\section*{Ground bounce of simultaneously switching drivers with source feedback}

When $N$ output drivers of a parallel flash-memory bus pull their lines low together, their currents share the ground path of the package. The changing current lifts the on-chip ground, and this lift in turn reduces the drive of every transistor. The aim is to find the on-chip ground voltage $V_s(t)$ during the input ramp, and its peak. At each stop marked \textbf{Predict}, write down an answer before reading on.

\subsection*{1. Premises and conventions}

All voltages are measured from the board ground, which is held at zero. The model rests on four premises.

\begin{enumerate}
\item The ground path is one inductance $L$ between the on-chip ground node, at $V_s$, and the board ground. All driver current flows through it, and no other current does.
\item The $N$ pull-down transistors are identical and receive the same gate voltage $V_g$. While on, each carries the current
\begin{equation}
I = K\,(V_g - V_0 - \lambda V_s), \label{eq:law}
\end{equation}
with constants $K>0$, $V_0>0$ and $\lambda>0$. When the bracket is not positive, $I=0$. The outputs stay high enough throughout the interval studied that the drain voltage does not enter the law.
\item The gate voltage rises as $V_g = st$ from $t=0$ until it reaches the supply voltage $V_{DD}>V_0$, and then stays there. The slope $s$ is positive and constant.
\item Before turn-on there is no current in $L$, and $V_s=0$. The voltage across $L$ stays finite.
\end{enumerate}

Current is counted positive from the drivers through $L$ to the board ground. The constant $K$ has the unit A/V, and $\lambda$ is a pure number. The term $-\lambda V_s$ is the source feedback.

\subsection*{2. When do the drivers turn on?}

\textbf{Predict.} At what time does current begin, and what is $V_s$ just afterwards?

With $V_s=0$, the bracket in (\ref{eq:law}) reaches zero when $V_g=V_0$. Turn-on and the end of the ramp therefore occur at
\begin{equation}
t_0=\frac{V_0}{s},\qquad t_r=\frac{V_{DD}}{s}. \label{eq:times}
\end{equation}
Let $\theta=t-t_0$ be the time since turn-on. During the ramp $V_g-V_0=s\theta$, so (\ref{eq:law}) becomes
\begin{equation}
I=K\,(s\theta-\lambda V_s). \label{eq:ramp}
\end{equation}

A finite voltage across an inductance cannot make its current jump. The current is thus still zero just after turn-on. Setting $I=0$ and $\theta=0$ in (\ref{eq:ramp}) gives $\lambda V_s=0$, and since $\lambda>0$,
\begin{equation}
V_s(\theta=0)=0. \label{eq:initial}
\end{equation}

\subsection*{3. The equation for the bounce}

\textbf{Predict.} The inductance carries $NI$. Which derivative sets $V_s$, and where does the feedback enter?

The inductor law gives $V_s=L\,d(NI)/dt$. Inserting (\ref{eq:ramp}), with $d\theta/dt=1$, yields
\begin{equation}
V_s = NLK\left(s-\lambda\frac{dV_s}{d\theta}\right). \label{eq:insert}
\end{equation}
The feedback enters through the \emph{rate} of the bounce, because the inductor responds to the rate of the current. Define
\begin{equation}
B=NLKs,\qquad \tau=NLK\lambda. \label{eq:defs}
\end{equation}
Since $LK$ has the unit of time, $B$ is a voltage and $\tau$ is a time. Moving the derivative in (\ref{eq:insert}) to the left gives
\begin{equation}
\tau\frac{dV_s}{d\theta}+V_s=B. \label{eq:ode}
\end{equation}

\subsection*{4. Solving it}

\textbf{Predict.} By what factor should (\ref{eq:ode}) be multiplied so that its left side becomes a single derivative?

Divide by $\tau$ and multiply by $e^{\theta/\tau}$. The product rule then gives
\begin{equation}
\frac{d}{d\theta}\left(V_s\,e^{\theta/\tau}\right)=\frac{B}{\tau}\,e^{\theta/\tau}.
\end{equation}
Integrate from $0$ to $\theta$. The lower limit on the left vanishes by (\ref{eq:initial}), so
\begin{equation}
V_s\,e^{\theta/\tau}=\frac{B}{\tau}\int_0^{\theta}e^{x/\tau}\,dx
=B\left(e^{\theta/\tau}-1\right).
\end{equation}
Multiplying by $e^{-\theta/\tau}$ and restoring the definitions gives the result for $t_0\le t\le t_r$:
\begin{equation}
V_s(t)=NLKs\left[1-\exp\left(-\frac{t-t_0}{NLK\lambda}\right)\right]. \label{eq:result}
\end{equation}

\subsection*{5. Do the drivers stay on?}

The derivation used the on-state law, so the current must remain positive. Insert (\ref{eq:result}) into (\ref{eq:ramp}) and use $\lambda B=s\tau$:
\begin{equation}
I=Ks\left[\theta-\tau\left(1-e^{-\theta/\tau}\right)\right]. \label{eq:current}
\end{equation}
For $x>0$ the inequality $1-e^{-x}<x$ holds. With $x=\theta/\tau$ it makes the bracket positive for every $\theta>0$. The drivers therefore stay on throughout the ramp, as the derivation required.

\subsection*{6. Reading the two ends of the curve}

\textbf{Predict.} Just after turn-on, does doubling the number of drivers double the bounce?

Differentiating (\ref{eq:result}) gives
\begin{equation}
\frac{dV_s}{d\theta}=\frac{s}{\lambda}\,e^{-\theta/\tau}. \label{eq:slope}
\end{equation}
The initial slope is $s/\lambda$, which contains neither $N$ nor $L$ nor $K$. To first order in $\theta$, the bounce is the same for any number of drivers: the source rises just fast enough to cancel the rise of the gate drive.

If the ramp lasted indefinitely under the same law, $V_s$ would approach $B=NLKs$. The feedback term in (\ref{eq:insert}) then vanishes, because a constant $V_s$ no longer changes the rate of the current. Feedback delays the approach to $B$ but leaves $B$ itself unchanged.

\subsection*{7. The peak}

\textbf{Predict.} Does the bounce peak before, at or after the end of the ramp?

By (\ref{eq:slope}), $V_s$ rises throughout the ramp. At $t_r$ both the inductor current and $V_g$ are continuous, so (\ref{eq:law}) makes $V_s$ continuous too. After $t_r$ the gate voltage is constant. As long as the current law continues to hold, the drive term $s$ in (\ref{eq:insert}) is replaced by zero:
\begin{equation}
\tau\frac{dV_s}{dt}+V_s=0,\qquad
V_s(t)=V_s(t_r)\,e^{-(t-t_r)/\tau}. \label{eq:decay}
\end{equation}
The bounce now falls, so the peak lies at the end of the ramp. The time from turn-on to that point is $\theta_r=(V_{DD}-V_0)/s$. Since $s\tau=\lambda B$, the peak is
\begin{equation}
V_{\mathrm{p}}=B\left[1-\exp\left(-\frac{V_{DD}-V_0}{\lambda B}\right)\right],\qquad B=NLKs. \label{eq:peak}
\end{equation}

For fixed $V_{DD}$, $V_0$ and $\lambda$, the four quantities $N$, $L$, $K$ and $s$ affect the peak through their product alone. Halving the inductance thus lowers the peak by the same amount as halving the slope.

\textbf{Predict.} Does the peak grow without bound as $B$ increases?

Write $A=(V_{DD}-V_0)/\lambda$ and $x=A/B$. Then
\begin{equation}
\frac{dV_{\mathrm{p}}}{dB}=1-(1+x)e^{-x}>0,\qquad
\lim_{B\to\infty}V_{\mathrm{p}}=A. \label{eq:bound}
\end{equation}
The inequality follows from $e^x>1+x$ for $x>0$. The peak grows with $B$ but stays below $(V_{DD}-V_0)/\lambda$. In addition, the ratio $V_{\mathrm{p}}/B=1-e^{-A/B}$ falls as $B$ grows, so doubling the number of drivers less than doubles the peak.

\subsection*{8. Numerical illustration: a flash-memory bus}

Consider a model flash memory in a leaded package whose $N=16$ data outputs all switch from high to low. The supply is $V_{DD}=3.3$ V, and the gate ramp from zero to $V_{DD}$ takes 1.5 ns. The assumed parameters are a shared ground inductance $L=5$ nH, a driver constant $K=5$ mA/V, an offset $V_0=0.8$ V and a feedback factor $\lambda=1.2$. The outputs are assumed to remain within the range of the current law during the ramp.

\textbf{Predict.} Which two quantities should be computed first?

The slope comes first, then the voltage scale $B$ and the time constant $\tau$ from (\ref{eq:defs}):
\begin{equation}
s=2.20\ \mathrm{V/ns},\qquad
B=0.880\ \mathrm{V},\qquad
\tau=0.480\ \mathrm{ns}.
\end{equation}
Turn-on occurs at $t_0=0.364$ ns, which leaves $\theta_r=1.14$ ns of ramp. Equation (\ref{eq:peak}) gives
\begin{equation}
V_{\mathrm{p}}=0.798\ \mathrm{V},\qquad
\frac{V_{\mathrm{p}}}{B}=0.906.
\end{equation}
At that instant (\ref{eq:law}) gives 7.71 mA per driver, or 123 mA through the shared ground path. In this model, the on-chip ground therefore peaks 0.798 V above the board ground at the end of the input ramp.

The bounce starts along the same line of slope $s/\lambda$ for every number of drivers, and the fewer the drivers, the sooner it bends away from that line. The curves show $V_s(t)$ up to the end of the gate ramp for four values of $N$, with $L=5$ nH, $K=5$ mA/V, $V_0=0.8$ V, $\lambda=1.2$ and the ramp to $V_{DD}=3.3$ V in 1.5 ns held fixed. Each doubling of $N$ raises the final value, which is the peak, by less than a factor of two.

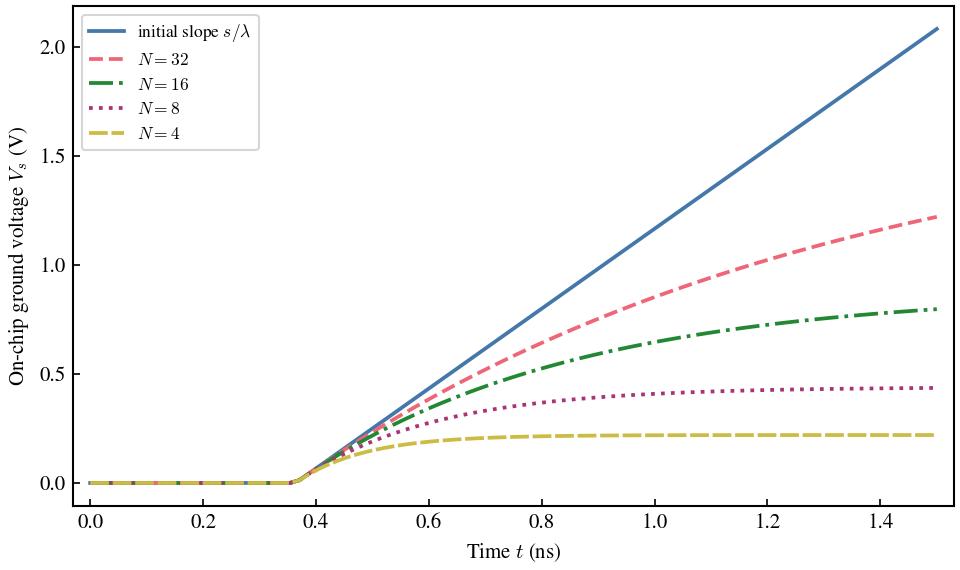

